\section{Roughness limit of electron-beam edge overlay}

An overlay reading from a scanning electron image compares the edges of two patterned layers. Each edge is rough, so its average over a finite length differs from the position at which its layer was placed. The problems below derive the variance that this difference gives to the overlay reading. For $N$ independent edges in each layer, with exponentially correlated roughness and equal edge statistics in both, the result is
\begin{equation}
\operatorname{Var}(O)=\frac{2v}{N},\qquad
v=\frac{2\sigma^2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right].
\label{eq:result}
\end{equation}

\subsection*{Conventions and premises}

\begin{itemize}
\item The edges run along $y$, and positions are measured across them, along $x$. The design position of each edge has been subtracted, so all edges of a perfectly smooth layer have the same position $X$.
\item A rough edge lies at $X+\delta(y)$. The deviation $\delta$ has zero mean over the ensemble of edges, written $\langle\delta(y)\rangle=0$.
\item The roughness is stationary: $\langle\delta(y)\delta(y')\rangle=C(y'-y)$, with $C(-u)=C(u)$.
\item $\sigma=\sqrt{C(0)}$ is one standard deviation of a single edge. It is neither the threefold value nor the standard deviation of a line width.
\item Overlay is the position of the upper layer minus that of the lower layer, $X_{\mathrm u}-X_{\mathrm l}$. The reading of it is called $O$.
\item Every edge is averaged with uniform weight over the same length $L$.
\end{itemize}

\subsection*{Problem 1: One edge, any correlation}

The average deviation of one edge is
\begin{equation}
a=\frac1L\int_0^L\delta(y)\,dy .
\label{eq:a}
\end{equation}
Write its variance $v$ as a single integral over the correlation function $C$.

\paragraph{Solution.}
The mean of $a$ is zero, so its variance is $\langle a^2\rangle$. Squaring \eqref{eq:a} and taking the ensemble mean inside the integrals gives
\begin{equation}
v=\frac1{L^2}\int_0^L\!\!\int_0^L C(y'-y)\,dy\,dy'.
\end{equation}
The integrand depends on the separation $u=y'-y$ alone. For a fixed $u$ between $0$ and $L$, both points lie on the measured length when $y$ runs from $0$ to $L-u$. That separation therefore enters with weight $L-u$. Negative separations contribute the same amount because $C$ is even. Hence
\begin{equation}
v=\frac{2}{L^2}\int_0^L (L-u)\,C(u)\,du .
\label{eq:single}
\end{equation}

\subsection*{Problem 2: Exponential correlation}

Let the roughness have correlation length $\xi$ in the sense
\begin{equation}
C(u)=\sigma^2e^{-|u|/\xi}.
\end{equation}
Find $v$, and its limits for edges much shorter and much longer than $\xi$.

\paragraph{Solution.}
Integration by parts gives
\begin{align}
\int_0^L(L-u)e^{-u/\xi}\,du
&=\Big[-\xi(L-u)e^{-u/\xi}\Big]_0^L-\xi\int_0^L e^{-u/\xi}\,du\nonumber\\
&=L\xi-\xi^2\left(1-e^{-L/\xi}\right).
\end{align}
Multiplication by $2\sigma^2/L^2$ yields
\begin{equation}
v=\frac{2\sigma^2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right].
\label{eq:V}
\end{equation}
With the length ratio $r=L/\xi$ this reads
\begin{equation}
\frac{v}{\sigma^2}=\frac{2\left(r-1+e^{-r}\right)}{r^2}.
\label{eq:w}
\end{equation}

For a short edge, insert $e^{-r}=1-r+r^2/2-r^3/6+\dots$ into \eqref{eq:w}:
\begin{equation}
\frac{v}{\sigma^2}=1-\frac r3+\dots\qquad(r\to0).
\end{equation}
The deviation is then nearly the same all along the measured length, and averaging removes little of it.

For a long edge the term $r$ dominates the numerator, so
\begin{equation}
v\to\frac{2\sigma^2\xi}{L}=\frac{\sigma^2}{L/(2\xi)}\qquad(r\to\infty).
\end{equation}
This is the variance of a mean of $L/(2\xi)$ independent values. A long edge thus counts as one independent value per length $2\xi$.

The full result \eqref{eq:w} is compared with its short-edge limit 1 and its long-edge limit $2/r$ in the figure, which shows $v/\sigma^2$ against the length ratio $r$. The full curve stays below both limits and passes smoothly from one to the other. Where the limits cross, at $r=2$, it has the value 0.568.

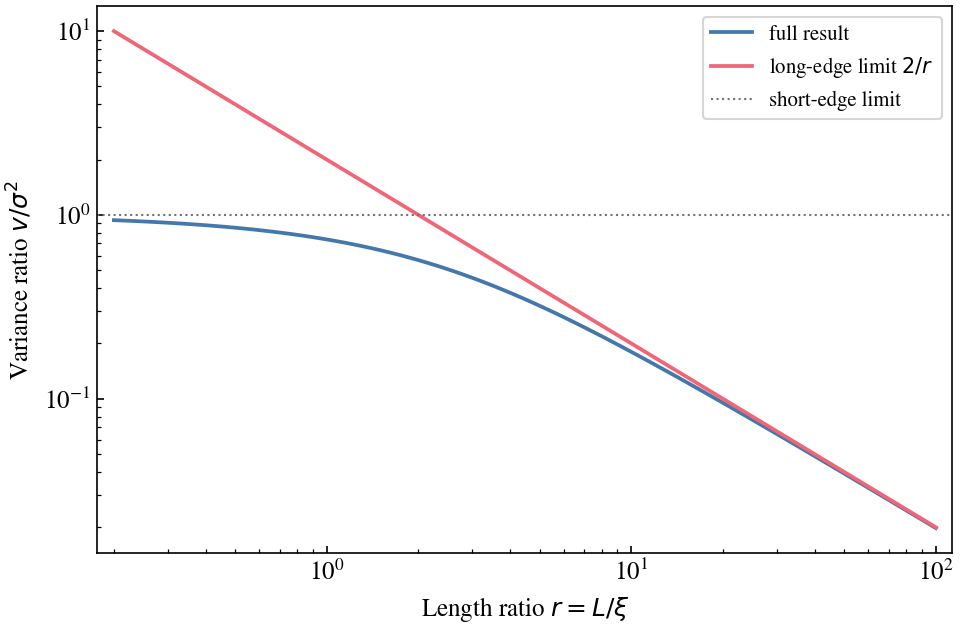

\subsection*{Problem 3: From edges to overlay}

In each layer, $N$ edges are averaged. The deviations of different edges are independent, within a layer and between layers. The image as a whole may be displaced by an unknown amount $s$, which is the same for all edges. Find the mean and variance of the overlay reading.

\paragraph{Solution.}
Let $a_{\mathrm u,k}$ and $a_{\mathrm l,k}$ be the average deviations of edge $k$ in the upper and the lower layer. The reading is the difference of the two layer averages:
\begin{align}
O&=\left(s+X_{\mathrm u}+\frac1N\sum_{k=1}^N a_{\mathrm u,k}\right)
-\left(s+X_{\mathrm l}+\frac1N\sum_{k=1}^N a_{\mathrm l,k}\right)\nonumber\\
&=X_{\mathrm u}-X_{\mathrm l}
+\frac1N\sum_{k=1}^N\left(a_{\mathrm u,k}-a_{\mathrm l,k}\right).
\end{align}
The displacement $s$ cancels. The deviations have zero mean, so $\langle O\rangle=X_{\mathrm u}-X_{\mathrm l}$ and the reading is unbiased.

For independent terms the variance of a sum or difference is the sum of the variances, each multiplied by the square of its coefficient. The minus sign therefore drops out:
\begin{equation}
\operatorname{Var}(O)=\frac{1}{N^2}\left(Nv_{\mathrm u}+Nv_{\mathrm l}\right)
=\frac{v_{\mathrm u}+v_{\mathrm l}}{N}.
\label{eq:general}
\end{equation}
If both layers have the same $\sigma$ and $\xi$, then $v_{\mathrm u}=v_{\mathrm l}=v$ and \eqref{eq:general} becomes $2v/N$. With \eqref{eq:V} this is the result \eqref{eq:result}. For unequal layers, \eqref{eq:V} is evaluated once with the parameters of each layer and the two values go into \eqref{eq:general}.

\subsection*{Problem 4: Few long edges or many short ones}

The total edge length per layer, $\Lambda=NL$, is held fixed. Does the variance fall if this length is divided among more independent edges?

\paragraph{Solution.}
Replacing $NL$ by $\Lambda$ in \eqref{eq:result} gives
\begin{equation}
\operatorname{Var}(O)=\frac{4\sigma^2\xi}{\Lambda}\,g(r),\qquad
g(r)=1-\frac{1-e^{-r}}{r},\qquad r=\frac L\xi .
\label{eq:fixed}
\end{equation}
The fraction in $g$ has the integral form
\begin{equation}
\frac{1-e^{-r}}{r}=\int_0^1e^{-rt}\,dt .
\end{equation}
For every $t>0$ the integrand falls as $r$ grows, so $g$ rises with $r$. It rises from $0$ at $r\to0$ towards $1$ at $r\to\infty$. Shorter edges in larger number therefore give a lower variance at the same total length.

The reason is that neighbouring pieces of one edge are correlated across the point where they join, while pieces of different edges are independent. Since $g<1$, equation \eqref{eq:fixed} also gives a simpler upper bound for the same exponential correlation:
\begin{equation}
\operatorname{Var}(O)<\frac{4\sigma^2\xi}{NL}.
\end{equation}

\subsection*{Problem 5: Buried edges, noise and repeated frames}

The lower layer now consists of copper lines under a thin dielectric, and the upper layer of lines on top of it. The model of the reading is as follows.

\begin{itemize}
\item The edges are independent as in Problem 3. Their roughness is exponentially correlated, with the same $\sigma$ and $\xi$ in both layers.
\item $M$ image rows of equal height fill the length $L$ without gaps. Each row returns the edge position averaged over its own height, plus noise.
\item The noise has zero mean and standard deviation $\tau_{\mathrm u}$ for an upper edge and $\tau_{\mathrm l}$ for a copper edge. It is independent between rows, edges and frames, and independent of the roughness.
\item The dielectric enters in two ways: through the value of $\tau_{\mathrm l}$, and through an outward shift $b$ of the apparent position of every copper edge.
\item Half of the $N$ edges in each layer are left edges and half are right edges.
\item $K$ frames of the same place are averaged, and the edges do not change between frames.
\end{itemize}

Find the mean and variance of $O$. Which part of the variance remains when $K$ grows without bound?

\paragraph{Solution.}
An outward shift moves a right edge by $+b$ and a left edge by $-b$. The layer average contains $N/2$ of each, so the shift contributes
\begin{equation}
\frac1N\left(\frac N2\,b-\frac N2\,b\right)=0,
\end{equation}
and the reading stays unbiased.

The rows have equal height and fill $L$, so the mean of the $M$ row averages equals the average \eqref{eq:a} over the whole edge. The roughness part of the variance is therefore $2v/N$ for any $M$. It does not depend on $K$ either, because every frame contains the same deviations.

The noise of a layer average is a mean of $NMK$ independent values. Adding the noise of both layers to the roughness part gives
\begin{equation}
\operatorname{Var}(O)=\frac{2v}{N}+\frac{\tau_{\mathrm u}^2+\tau_{\mathrm l}^2}{NMK}.
\label{eq:total}
\end{equation}
As $K\to\infty$ the second term vanishes and $2v/N$ remains. This is the sense in which \eqref{eq:result} is a limit: within this model, further frames of the same edges cannot lower the variance below it. More edges lower both terms.

\subsection*{Problem 6: Copper lines under a thin dielectric}

Apply the model of Problem 5 to the values below. The roughness and noise values are assumed parameters of a model system, and both layers are assumed to have the same $\sigma$ and $\xi$. The numerical results belong to this model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
Edge roughness $\sigma$ & 1.5 nm & assumed\\
Correlation length $\xi$ & 20 nm & assumed\\
Row noise, upper edge $\tau_{\mathrm u}$ & 2 nm & assumed\\
Row noise, copper edge $\tau_{\mathrm l}$ & 5 nm & assumed\\
Measured length $L$ & 1000 nm & given\\
Edges per layer $N$ & 20 & given\\
Rows per edge $M$ & 250 & given
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Find the roughness limit of the overlay reading as a standard deviation.
\item[(b)] How many frames bring the noise variance down to at most 10\% of the roughness variance?
\item[(c)] With that number of frames, how many edges per layer are needed for a total standard deviation of at most 0.05 nm?
\item[(d)] By how much does the roughness variance change if each edge is measured over half the length and the number of independent edges is doubled?
\end{enumerate}

\paragraph{Solution (a).}
The length ratio is $L/\xi=$ 50. Equation \eqref{eq:V} gives the average position of one edge a standard deviation of $\sqrt{v}=$ 0.297 nm. One edge is worth $\sigma^2/v=$ 25.5 independent values, although 250 rows cross it. The roughness limit of the overlay reading is
\begin{equation}
\sqrt{\frac{2v}{N}},
\end{equation}
which evaluates to 0.0939 nm.

\paragraph{Solution (b).}
Let $f$ be the permitted ratio of noise variance to roughness variance. The condition on the two terms of \eqref{eq:total} is
\begin{equation}
\frac{\tau_{\mathrm u}^2+\tau_{\mathrm l}^2}{NMK}\le f\,\frac{2v}{N}
\quad\Longrightarrow\quad
K\ge\frac{\tau_{\mathrm u}^2+\tau_{\mathrm l}^2}{2fMv}.
\end{equation}
The number of edges cancels. The right-hand side is 6.58, so 7 frames are needed. The total standard deviation then follows from \eqref{eq:total}:

\begin{center}
\begin{tabular}{ll}
Frames $K$ & Standard deviation of $O$\\
\hline
1 & 0.121 nm\\
7 & 0.0982 nm\\
$\to\infty$ & 0.0939 nm
\end{tabular}
\end{center}

\paragraph{Solution (c).}
The roughness limit for 20 edges lies above the target, so no number of frames can reach the target with these edges. Solving \eqref{eq:total} for the number of edges, with target standard deviation $\sigma_O$, gives
\begin{equation}
N\ge\frac{1}{\sigma_O^2}\left(2v+\frac{\tau_{\mathrm u}^2+\tau_{\mathrm l}^2}{MK}\right).
\end{equation}
The right-hand side is 77.2. Equal numbers of left and right edges require an even $N$, so 78 edges per layer are needed. Without any noise the same condition would still require 72.

\paragraph{Solution (d).}
The total length $NL$ is unchanged, so \eqref{eq:fixed} applies and the variance changes by the factor $g(r/2)/g(r)$. It falls by 2.04\%. Doubling the number of edges at the full length $L$ instead halves the variance, by \eqref{eq:result}. Starting from the values of the table, doubling the total edge length therefore lowers the variance much more than halving the edges at fixed total length.